# Is my solver slow, or is there no solution?

Check whether the band still reaches the laser line before you allow more iterations. The example below is a model silicon waveguide, divided into cavities by idealized, infinitely thin reflectors (strength $q$). Its refractive index is raised uniformly by $\delta n$, and Newton's method looks for the new Bloch wavenumber $k$ at the fixed laser frequency. The cell length is $a$.

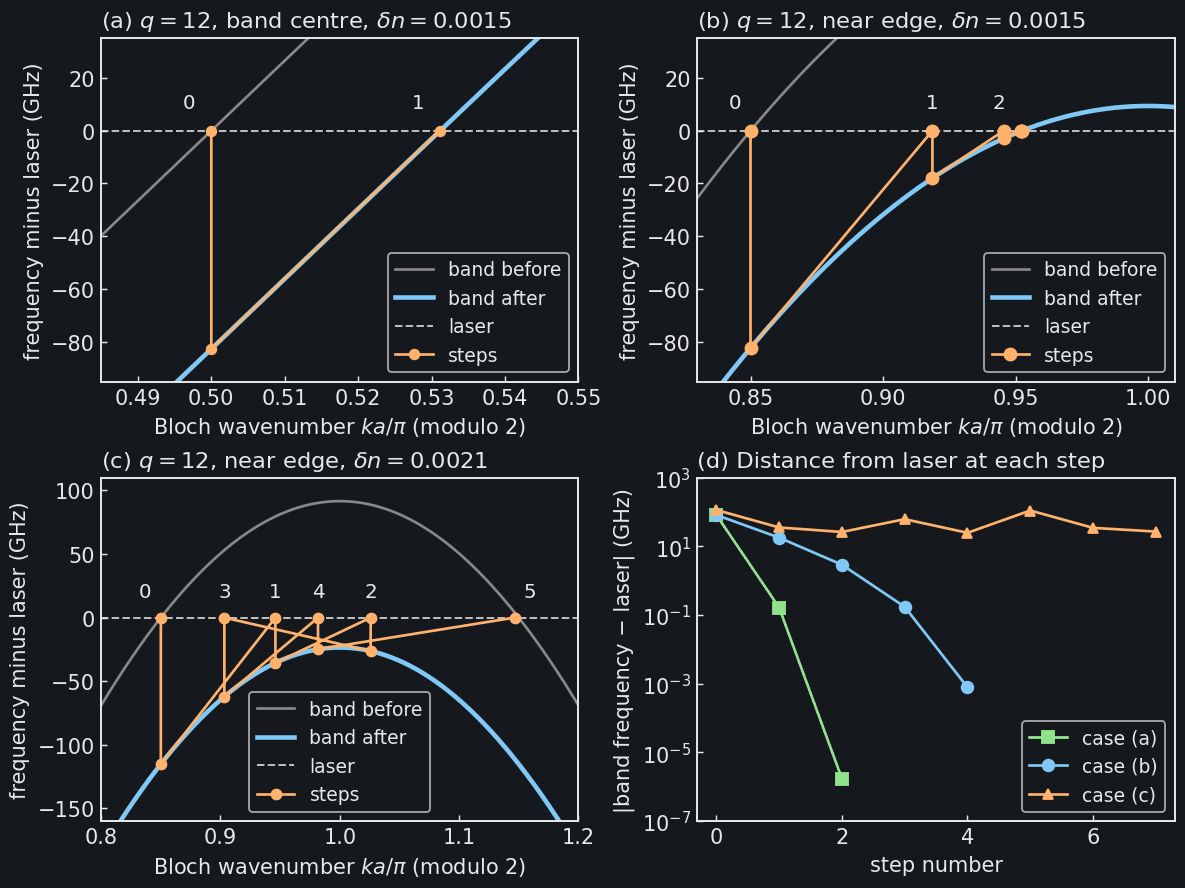

## Reading a step

Start at marker 0 in (b). Drop vertically to the blue band: that length is the frequency error. Then follow the tangent back up to the dashed line, where you find the next $k$:

$$k_{\rm new}=k-\frac{\text{band frequency}-\text{laser frequency}}{\text{band slope}}$$

with both frequencies angular, so that the slope is the group velocity.

In (a) the band is almost straight, so one step is nearly enough. In (b) it bends, and the first step moves $ka/\pi$ by about 0.07, while the blue crossing lies about 0.10 from the start. Stopping there would give a phase change of $0.07\pi\approx0.22$ rad per cell instead of $0.10\pi\approx0.31$ rad.

The starting point matters too. Begin beyond the summit in (b) and you would reach the mirror-image crossing, where the slope is negative and energy travels the other way.

## Making the decision

In (d), the blue circles fall by a larger factor at each step, so let that run finish. The orange triangles wander. Wandering alone doesn't prove that there is no root, but (c) does: the whole blue band lies below the laser. The gap at its summit is a floor that no triangle can pass, however many steps you allow.

You can also estimate the largest usable $\delta n$. In (c), compare the grey summit's height above the laser with the full drop from grey summit to blue. The ratio is about 0.8, and the drop is nearly proportional to $\delta n$, so the limit is

$$0.8\times0.0021\approx0.0017.$$

Above that, reduce $\delta n$ or search for a complex $k$: in this lossless model the laser has entered the band gap, and the wave decays along the guide.